# Equal bonds in the p-bonded chain of cubic SnTe

Dear colleague,

The electron sharing you asked about rests on one assumption that a small displacement removes: all bonds along the chain have the same hopping. Here is what happens without it.

**The model.** Each atom contributes one p orbital along the chain. The orbitals are orthonormal, with alternating site energies $+D$ and $-D$ ($D>0$), and their signs are chosen so that the hopping matrix elements are $-t_1$ and $-t_2$ in turn, with $t_1,t_2>0$. There is on average one electron per orbital, without interactions, at zero temperature. Let $k$ be the Bloch phase from one atom to the next. The bands are $\pm E$, with

$$E^2=D^2+|t_1e^{ik}+t_2e^{-ik}|^2=D^2+t_1^2+t_2^2+2t_1t_2\cos 2k .$$

The lower band is full, so the energy per two-atom cell, both spins included, is $U=-\frac4\pi\int_0^{\pi/2}E\,dk$. Let $P_1$ be the spin-summed bond order of the $t_1$ bond. The Hellmann–Feynman theorem gives $\partial U/\partial t_1=-2P_1$, hence

$$P_1=\frac2\pi\int_0^{\pi/2}\frac{t_1+t_2\cos 2k}{E}\,dk .$$

**Where the assumption enters.** Setting $t_1=t_2=t$ turns the numerator into $2t\cos^2k$ and makes both bonds alike:

$$P_0=\frac2\pi\int_0^{\pi/2}\frac{2t\cos^2k}{\sqrt{D^2+4t^2\cos^2k}}\,dk .$$

The bond index is $P_0^2$. I count shared electrons as $2P_0^2$, so that a two-electron bond with $P=1$ shares 2. In the limit $D\to0$, $P_0=2/\pi$: the index is $4/\pi^2=$ 0.405, and 0.811 electrons are shared per bond.

**Dropping it.** Let $t_{1,2}=t(1\pm\delta)$, with $\delta>0$ for a shorter first bond. Then

$$P_\pm=\frac2\pi\int_0^{\pi/2}\frac{2t(\cos^2k\pm\delta\sin^2k)}{\sqrt{D^2+4t^2\cos^2k+4t^2\delta^2\sin^2k}}\,dk .$$

The denominator contains $\delta$ only as $\delta^2$. For $2t\delta<D$ it can be expanded at every $k$, and the first-order term comes from the numerator alone:

$$P_\pm^2=P_0^2\pm2P_0Q\,\delta+O(\delta^2),\qquad Q=\frac2\pi\int_0^{\pi/2}\frac{2t\sin^2k}{\sqrt{D^2+4t^2\cos^2k}}\,dk .$$

The short bond gains what the long bond loses; their mean index is unchanged to first order.

**Size in the SnTe chain.** The lattice constant is 6.316 Å (compiled value, Maiti 2022), so neighbours are $d=a/2=$ 3.158 Å apart. I assume $t=$ 2.0 eV, $D=$ 1.0 eV, and a shift $u=$ 0.05 Å of every Sn atom along the chain relative to Te. I also assume that hopping varies as the inverse square of bond length and that $D$ stays fixed. To first order in $u/d$, this gives $\delta=2u/d=$ 0.0317, and $2t\delta/D=$ 0.127 is below 1, as required.

| Quantity | Equal bonds | Short bond | Long bond |
|---|---|---|---|
| Index, first order | 0.351 | 0.394 | 0.307 |
| Index, full integral | 0.351 | 0.395 | 0.308 |
| Shared electrons, full integral | 0.701 | 0.790 | 0.617 |

The first correction is thus $\pm$12.4 % of the index. These are results of the model chain with its assumed parameters. Within it, a displacement of 1.58 % of the bond length changes the sharing by a larger percentage, because the factor $4Q/P_0=$ 7.81 multiplies $u/d$.

The bond index $P_\pm^2$ is plotted against the shift $u$, from the full integral and to first order, with $t=$ 2.0 eV, $D=$ 1.0 eV and $d=$ 3.158 Å held fixed. The short and long bonds separate from their common value as soon as $u$ departs from zero. At larger shifts the first-order line stays close to the full result for the short bond but falls visibly below it for the long bond.

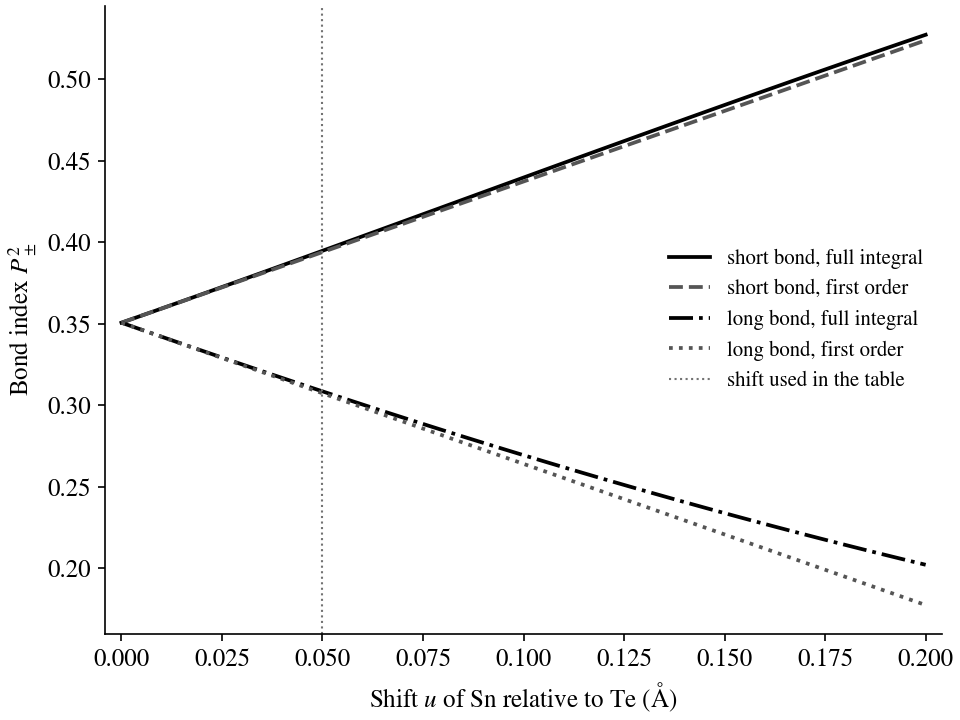

